Lang–Firsov treatment of phonons and retarded interactions in CT-HYB

A local phonon mode enters the hybridisation expansion through two shifted parameters and one pair factor. This page derives all three from the impurity Hamiltonian and extends them to a general retarded density interaction.

1. Model and conventions

Set ħ = 1, so that ω₀ and g are energies and imaginary time τ is an inverse energy. β = 1/(k_B T). The impurity has levels d_σ with σ = ↑, ↓ and occupation n = n_↑ + n_↓. The Hamiltonian is H = H_loc + H_bath + H_hyb, with

H_loc = U n_↑n_↓ − μ n + g n (b + b†) + ω₀ b†b
H_bath = Σ_kσ ε_k c†_kσ c_kσ
H_hyb = Σ_kσ (V_k c†_kσ d_σ + V_k* d†_σ c_kσ)

The zero-point energy ω₀/2 is dropped, since it multiplies every weight by the same constant. The premises are ω₀ > 0, real g, coupling of the phonon to the total density n, and a bath that is quadratic and diagonal in spin.

2. Expansion in the hybridisation

Expand Z = Tr e^(−βH) in powers of H_hyb, in the interaction picture of H_loc + H_bath. H_loc and H_bath each conserve the particle number of each spin. A term therefore survives if, for each spin, it holds as many d as d†. Call this number k_σ. The order is even, so the factors −1 of the expansion cancel, and counting the choices of terms leaves 1/(k_σ!)² per spin.

Define C_σ = Σ_k V_k* c_kσ. Under time ordering T, pairs of fermion operators commute with each other, so each product C†d · d†C may be written as dd† · C†C. Wick's theorem for the quadratic bath turns the average of the C†C pairs into a determinant:

Z = Z_bath Σ_(k_↑,k_↓) Π_σ [1/(k_σ!)² ∫dτ^σ dτ'^σ det Δ(τ_i^σ − τ'_j^σ)] W_loc
W_loc = Tr_loc [e^(−βH_loc) T Π_σ Π_i d_σ(τ_i^σ) d†_σ(τ'_i^σ)]

Here τ_i belongs to annihilation and τ'_j to creation on the impurity, all times lie between 0 and β, and

Δ(τ) = Σ_k |V_k|² e^(ε_k τ)/(1 + e^(βε_k)) for 0 < τ < β, with Δ(τ − β) = −Δ(τ).

The phonon appears in W_loc alone. The determinants do not depend on g.

3. Lang–Firsov transformation

Let λ = g/ω₀ and R = exp[λ n (b† − b)]. R is unitary, because its exponent is anti-Hermitian. Since [n(b† − b), b] = −n, and n commutes with b,

R b R† = b − λn,  R b† R† = b† − λn.

Insert this in the phonon part of H_loc:

ω₀(b† − λn)(b − λn) + g n(b + b† − 2λn)
= ω₀ b†b + (g − ω₀λ) n(b + b†) + (ω₀λ² − 2λg) n²
= ω₀ b†b − (g²/ω₀) n².

From n_σ² = n_σ follows n² = n + 2n_↑n_↓. The transformed local Hamiltonian is thus

R H_loc R† = Ũ n_↑n_↓ − μ̃ n + ω₀ b†b,
Ũ = U − 2(g²/ω₀),  μ̃ = μ + g²/ω₀.

The coupling term is gone from the Hamiltonian and reappears in the fermion operators. Because d†_σ raises n by one and d_σ lowers it by one,

R d†_σ R† = e^(λ(b† − b)) d†_σ,  R d_σ R† = e^(−λ(b† − b)) d_σ.

4. Factorisation of the local weight

The trace is unchanged by R. Electrons and phonon now evolve independently, with b(τ) = b e^(−ω₀τ) and b†(τ) = b† e^(ω₀τ). Label all N = 2(k_↑ + k_↓) impurity operators by increasing time, τ₁ < τ₂ < … < τ_N. Let s_i = +1 for creation and s_i = −1 for annihilation. Then

W_loc = W_el · Z_ph · w_ph,  Z_ph = 1/(1 − e^(−βω₀)),
w_ph = ⟨e^(A_N) … e^(A_1)⟩,  A_i = s_i λ (b† e^(ω₀τ_i) − b e^(−ω₀τ_i)),

where ⟨…⟩ is the thermal average of the free oscillator.

The electronic factor is diagonal in the occupation numbers between operators. It vanishes unless creation and annihilation alternate in time for each spin. An alternating sequence is a set of segments on which n_σ = 1. With L_σ the total segment length of spin σ and L_ov the total time during which both spins are present,

W_el = ς exp[μ̃(L_↑ + L_↓) − Ũ L_ov].

The sign ς is that of the time-ordered operator string. Exchanging operators of different spin in the string costs the sign that T supplies, so ς is a product over spins. Pair each annihilation with the creation that starts its segment. A spin contributes +1 if no segment crosses τ = β, and −1 if one does, because the creation of that segment then stands to the left of its annihilation. A spin without operators has two configurations, an empty line with L_σ = 0 and a full line with L_σ = β.

5. Thermal average of the phonon string

Each A_i is linear in b and b†, so all commutators [A_i, A_j] are numbers. Repeated use of e^A e^B = e^(A+B) e^([A,B]/2) gives

e^(A_N) … e^(A_1) = exp(Σ_i A_i) exp(½ Σ_(i>j) [A_i, A_j]).

The first factor has the form e^(ub† + vb), with

u = λ Σ_i s_i e^(ω₀τ_i),  v = −λ Σ_i s_i e^(−ω₀τ_i).

To average it, write e^(ub† + vb) = e^(ub†) e^(vb) e^(uv/2), and let q = e^(−βω₀). In the state with r quanta, the diagonal element of e^(ub†)e^(vb) is Σ_m (uv)^m C(r,m)/m!, where C(r,m) is the binomial coefficient. With Σ_r q^r C(r,m) = q^m/(1 − q)^(m+1),

⟨e^(ub†) e^(vb)⟩ = Σ_m (uv)^m/m! · [q/(1 − q)]^m = e^(uv n_B),  n_B = 1/(e^(βω₀) − 1).

The order of the sums may be exchanged, because the double series converges absolutely for q < 1. Hence

⟨e^(ub† + vb)⟩ = exp[uv(n_B + ½)].

Write τ_ij = τ_i − τ_j. The two ingredients are

uv = −λ² [N + 2 Σ_(i>j) s_i s_j cosh(ω₀τ_ij)],
½ Σ_(i>j) [A_i, A_j] = λ² Σ_(i>j) s_i s_j sinh(ω₀τ_ij).

With 2n_B + 1 = coth(βω₀/2), the logarithm of the phonon factor becomes

ln w_ph = −(λ²N/2) coth(βω₀/2) − λ² Σ_(i>j) s_i s_j [coth(βω₀/2) cosh(ω₀τ_ij) − sinh(ω₀τ_ij)].

The addition theorem for cosh turns the bracket into cosh[ω₀(β/2 − τ_ij)]/sinh(βω₀/2).

6. Charge neutrality and the kernel

Every spin has equally many creations and annihilations, so Σ_i s_i = 0. Squaring this sum gives

0 = N + 2 Σ_(i>j) s_i s_j,  so N/2 = −Σ_(i>j) s_i s_j.

The single-operator term is thereby a sum over pairs, and it joins the other one:

w_ph = exp[Σ_(i>j) s_i s_j K(τ_i − τ_j)],
K(τ) = (g²/ω₀²) [cosh(βω₀/2) − cosh(ω₀(β/2 − τ))]/sinh(βω₀/2),  0 ≤ τ ≤ β.

This is the central result. In full, the local weight of a segment configuration is

W_loc = Z_ph ς exp[μ̃(L_↑ + L_↓) − Ũ L_ov + Σ_(i>j) s_i s_j K(τ_i − τ_j)].

Three properties follow from the formula.

(a) K(0) = K(β) = 0 and K(β − τ) = K(τ).
(b) K(τ) ≥ 0, because |β/2 − τ| ≤ β/2. A single segment of length ℓ carries the phonon factor e^(−K(ℓ)) ≤ 1.
(c) The initial slope κ = K'(0⁺) equals g²/ω₀, so Ũ = U − 2κ and μ̃ = μ + κ.

Property (c) shows how the shifts and the pair factor work together. For one segment on an otherwise empty impurity, the exponent at small ℓ is

μ̃ℓ − K(ℓ) = μℓ + ½ g² coth(βω₀/2) ℓ² + O(ℓ³).

The shift of μ cancels at first order in ℓ. A short segment has the weight of the bare level, and the phonon energy gain enters at second order.

7. General retarded interaction

Take now an impurity without an explicit phonon, whose action contains

S_ret = ½ ∫₀^β dτ ∫₀^β dτ' n(τ) D(τ − τ') n(τ').

The premises are that D is even, β-periodic and integrable, without a delta function at τ = 0. An instantaneous part belongs to U and μ. Define K on 0 < τ < β by

K''(τ) = D(τ),  K(0) = K(β) = 0,

and continue it periodically. Two integrations and two boundary values fix K, and the symmetry of D gives K(β − τ) = K(τ). With κ = K'(0⁺), the slope of the continued K jumps at τ = 0 from −κ to +κ. As a distribution on the circle of length β,

K''(τ) = D(τ) + 2κ δ(τ).

Solve for D and insert it in the weight e^(−S_ret):

−S_ret = κ ∫dτ n(τ)² − ½ ∫∫ dτ dτ' n(τ) K''(τ − τ') n(τ').

In the first term, n² = n + 2n_↑n_↓ on each occupation path. It raises μ by κ and lowers U by 2κ. In the second term, use K''(τ − τ') = −∂_τ ∂_τ' K(τ − τ') and integrate by parts in both times. The boundary terms vanish because n(τ) is periodic. With dn/dτ = Σ_i s_i δ(τ − τ_i),

−½ ∫∫ n K'' n = ½ Σ_(i,j) s_i s_j K(τ_i − τ_j) = Σ_(i>j) s_i s_j K(τ_i − τ_j).

The diagonal terms drop out because K(0) = 0, and the evenness of K joins the two orders of each pair.

The segment weight thus has the same form for any such D. Differentiating the kernel of section 6 twice gives

D(τ) = −g² cosh[ω₀(β/2 − τ)]/sinh(βω₀/2),

so the Holstein mode is the retarded attraction with this D. Since K depends linearly on D, several independent modes coupled to n add their kernels and their shifts.

8. Change of the weight in an update

Insert a segment with creation at τ_a and annihilation at τ_b into a configuration with operators j = 1 … N. The new pairs change the exponent by

δΦ = −K(|τ_b − τ_a|) + Σ_j s_j [K(|τ_a − τ_j|) − K(|τ_b − τ_j|)].

Absolute values suffice for a segment that crosses τ = β, by K(β − τ) = K(τ). The phonon part of the acceptance ratio is e^(δΦ), and it takes one evaluation of K for the new segment and two for each operator j. Removing the segment gives e^(−δΦ).

9. Numerical illustration: a defect level in a gate oxide

The model system is one defect level in a gate oxide, hybridised with a metal gate and coupled to one local vibration. Its parameters are assumed: ω₀ = 50 meV, g = 100 meV, U = 300 meV and μ = −250 meV. The temperature is 300 K. The results are those of the model.

The shifts follow from g²/ω₀ = 200 meV:

Ũ = −100 meV,  μ̃ = −50 meV.

The bare repulsion has become an attraction. The dimensionless inputs of the kernel are βω₀ = 1.93 and g²/ω₀² = 4.

The full exponent μ̃ℓ − K(ℓ) leaves ℓ = 0 along the bare line μℓ and meets the shifted line μ̃ℓ at ℓ = β. The three exponents are plotted against ℓ/β for one segment on an otherwise empty impurity, with ω₀ = 50 meV, g = 100 meV, μ = −250 meV and T = 300 K held fixed. In between, the full exponent lies above the bare line and below the shifted one.

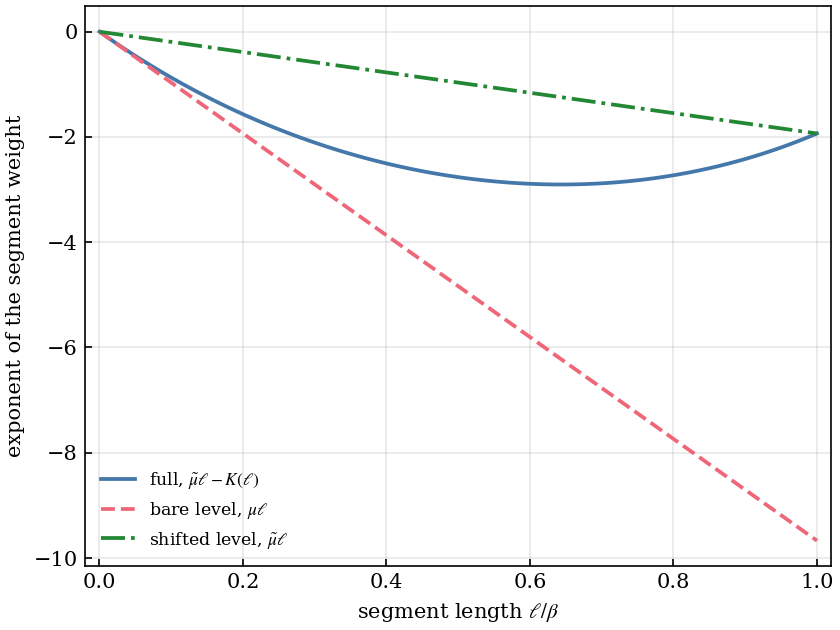

Take a configuration with one segment per spin, at these times in units of β:

↑ created at 0.1, annihilated at 0.6
↓ created at 0.25, annihilated at 0.9

In time order the signs are +, +, −, −. The six pairs contribute

s₂s₁K = +0.9500
s₃s₁K = −1.796
s₄s₁K = −1.181
s₃s₂K = −1.646
s₄s₂K = −1.646
s₄s₃K = +1.527

Their sum is −3.791, so w_ph = 0.02257.

The segment lengths are L_↑ = 0.500 β and L_↓ = 0.650 β, with overlap L_ov = 0.350 β. No segment crosses β, so ς = +1 and W_el = 0.4188. The local weight is

W_loc/Z_ph = W_el w_ph = 0.009452.

A direct evaluation confirms it. Keep the original H_loc with bare U and μ, represent b in the lowest 60 oscillator states, and multiply the propagators for the successive occupations 0, 1, 2, 1, 0. The trace divided by Z_ph is 0.009452.